**Early oxygen segregation to a dislocation: limits and scaling**

**Premises and notation**

One straight edge dislocation lies in an unbounded crystal. Solute starts at uniform concentration c₀ and has isotropic diffusivity D. Its interaction energy is V = −A cos θ/r with A > 0, where θ is measured from the direction of strongest attraction. The core is a perfect sink that never saturates. N is the number collected per unit length of line. Define

ℓ = A/(kT), s = Dt/ℓ², τ = ℓDt/r₀³,

where r₀ is the capture radius of the core. N includes the πr₀²c₀ atoms that start inside r₀.

**Results**

Drift alone, point core:

N₀ = 3(π/2)^(1/3) c₀ (ADt/(kT))^(2/3) = 3(π/2)^(1/3) c₀ℓ² s^(2/3).

Leading correction from concentration-gradient diffusion (point core, s ≪ 1):

N = N₀ + (5/π) c₀Dt.

Opposite limit (point core, s ≫ 1, γ = Euler's constant):

dN/dt ≈ 4πDc₀/[ln(64s) − 3γ].

Finite core, drift alone:

τ ≫ 1: N ≈ N₀[1 + 4/(9τ)]
τ ≪ 1: N ≈ πr₀²c₀ + (2c₀ℓDt/r₀)(1 − τ²/24).

**Dimensional analysis**

The transport equation is linear in c₀ and contains D only through Dt. Hence N = c₀ℓ² F(s, r₀/ℓ). With drift alone, ℓ and Dt enter only as the product ℓDt, a volume. If N stays finite as r₀ → 0, it must then be a pure number times c₀(ℓDt)^(2/3). So N₀ scales as c₀, as A^(2/3), as (Dt)^(2/3) and, at fixed D, as T^(−2/3).

**Crossovers**

Each crossover is defined by equating two rates.

• t₀ = πr₀⁴/(ℓ²D): diffusion into a fresh core surface gives way to drift across it. For √(Dt) ≪ r₀ the surface acts as an absorbing plane, with rate 2πr₀c₀√(D/(πt)); the drift rate is 2c₀ℓD/r₀.
• t₁ = πr₀³/(2ℓD): the initial drift rate 2c₀ℓD/r₀ equals dN₀/dt.
• t₂ = (4π⁴/125)ℓ²/D: dN₀/dt equals the gradient term (5/π)c₀D.

A window t₁ < t₂ for the two-thirds law exists if r₀ < 2πℓ/5. Larger A widens it from both ends, since t₁ ∝ 1/A and t₂ ∝ A². Higher T at fixed A and D narrows it. Larger r₀ delays t₁ as r₀³. Changing D rescales all three times as 1/D, and c₀ moves none of them.

**Numbers for oxygen in silicon**

The conditions are c₀ = 5 × 10¹⁷ cm⁻³, T = 1000 K and t = 0.1 s. The model assumes A = 4 eV Å, D = 2 × 10⁻¹⁴ cm²/s and r₀ = 0.3 nm, so the results below belong to this model.

• Interaction length: ℓ = 4.64 nm.
• Crossovers: t₀ = 5.91 × 10⁻⁴ s, t₁ = 0.00457 s, t₂ = 33.6 s. The chosen time lies between t₁ and t₂.
• Two-thirds law: N₀ = 1.66 × 10⁴ cm⁻¹.
• Gradient correction: 9.59 % of N₀, giving N = 1.82 × 10⁴ cm⁻¹ for a point core.
• Core correction, with drift alone: 1.29 % of N₀.
• At t = 3600 s, s = 334 and the late formula gives dN/dt = 1.53 × 10⁴ cm⁻¹ s⁻¹.

When does the two-thirds law describe the collection rate? The plot compares its rate dN₀/dt with the full drift-alone rate for a finite core and with the gradient term (5/π)c₀D, at fixed c₀ = 5 × 10¹⁷ cm⁻³, T = 1000 K, A = 4 eV Å, D = 2 × 10⁻¹⁴ cm²/s and r₀ = 0.3 nm. The finite-core rate starts on a plateau, bends down around t₁ = 0.00457 s and merges with the two-thirds law, whose rate falls to the gradient term at t₂ = 33.6 s.

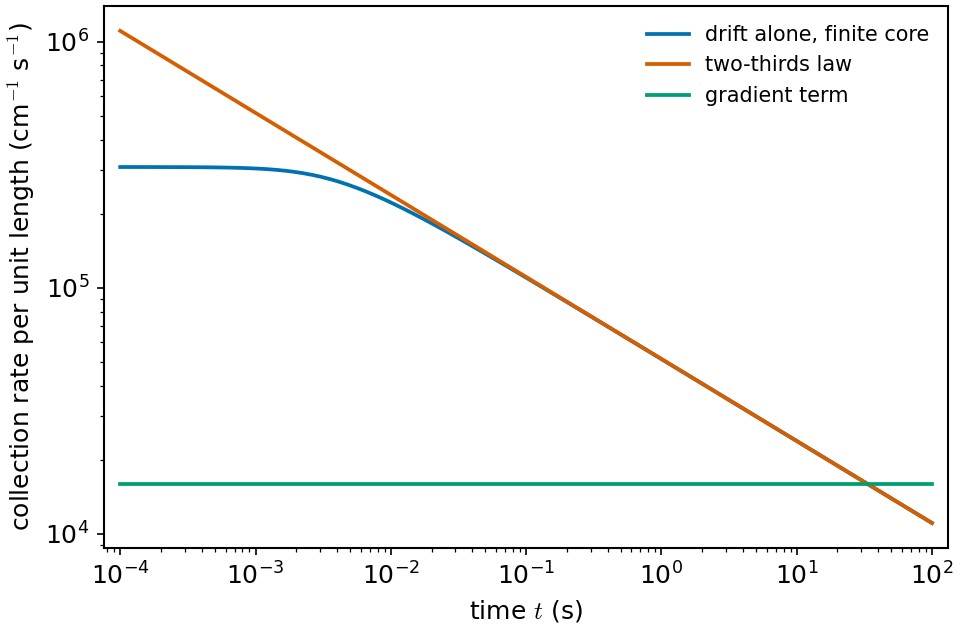

**Proof of the two-thirds law**

Let z be the complex position in the plane normal to the line, with its real axis along θ = 0, and map it by w = ℓ/z. Write x = Re w and let y be the coordinate along the imaginary axis. Then V/(kT) = −x. The core lies at |w| = ∞, and an area element becomes ℓ² dx dy/|w|⁴.

In scaled time s, drift carries an atom along a line of constant y at speed dx/ds = |w|⁴. The area weight dx/|w|⁴ therefore equals travel time. A complete line takes

∫ dx/(x² + y²)² = π/(2|y|³), x from −∞ to ∞.

Each line has thus delivered min(s, π/(2|y|³)) by time s. The two entries are equal at y* = (π/(2s))^(1/3), and

N₀/(c₀ℓ²) = 2[s y* + π/(4y*²)] = 3s y* = 3(π/2)^(1/3) s^(2/3).

**Proof of the core corrections**

The core now occupies |w| > W = ℓ/r₀, and sW³ = τ.

For τ ≫ 1, y* ≪ W. On lines with |y| < y*, the two end pieces inside the core have total travel time 2∫dx/x⁴ = 2/(3W³), x from W to ∞. Atoms there count as collected at once, which adds this amount to s. The gain is 2y* · 2/(3W³), and division by 3s y* gives 4/(9τ).

For τ ≪ 1, lines with |y| < W deliver 2Ws, which is the linear term. Near the edge put |y| = W cos δ. Such a line has length 2Wδ and speed W⁴ to leading order, so it runs out after 2δ/W³. Lines with δ < τ/2 are exhausted. Their loss is

2∫(s − 2δ/W³)Wδ dδ = 2Ws · τ²/24, δ from 0 to τ/2.

**Proof of the gradient correction**

Let u be the probability that an atom starting at w is captured by time s. With diffusion included, ∂u/∂s = |w|⁴(∇²u + ∂u/∂x). The Laplace transform U of ∂u/∂s, with variable p, obeys

∇²U + ∂U/∂x = qU, q = p/|w|⁴, U → 1 as x → ∞.

The transform of dN/ds is c₀ℓ²∫U dx dy/|w|⁴. At early times |w| ~ s^(−1/3) is large, so ∇² is the smaller term. To lowest order U₀ = e^(−S), where S is the integral of q from x to ∞. The next order is

U₁ = U₀ ∫(∇²U₀/U₀) dx′, x′ from x to ∞.

Let S̄(x, y) = S(−x, y), so that S + S̄ = πp/(2|y|³). Exchanging the order of the x integrals and integrating by parts gives

∫U₁ dx dy/|w|⁴ = (1/p)∫∇S·∇S̄ exp(−πp/(2|y|³)) dx dy.

For y > 0 set η = x/y, g = (1 + η²)^(−2), S = pσ(η)/y³ and σ̄(η) = σ(−η). The η integral is

J = ∫[(3σ − ηg)(3σ̄ + ηg) − g²] dη.

With m = ∫(1 + η²)^(−3)dη = 3π/8, integration by parts gives ∫σσ̄ dη = m and ∫ηg(σ − σ̄)dη = −m. Therefore J = 9m − 3m − m = 5m = 15π/8. The y integral, counting both signs of y, is

2∫y^(−7) exp(−πp/(2y³)) dy = 8/(3π²p²), y from 0 to ∞.

The transform is thus p · J · 8/(3π²p²) = 5/(πp). Its inverse is a constant rate 5/π in s, hence the term (5/π)c₀Dt.

**Proof of the late rate**

The steady equation ∇²c = ∂c/∂x has the solution c = M e^(x/2)K₀(|w|/2), which vanishes at the core and carries the flux 2πDM. For r ≫ ℓ it becomes M ln(r/R), with R = e^γ ℓ/4.

In the Laplace variable P conjugate to t, the outer solution is c₀/P − M K₀(r√(P/D)). Matching the two forms where ℓ ≪ r ≪ √(D/P) gives

M = 2c₀/{P[ln(64D/(Pℓ²)) − 4γ]}.

For a large logarithm, inversion replaces −ln P by ln t + γ, up to relative terms of second order in the inverse logarithm. Multiplication by 2πD gives the stated rate.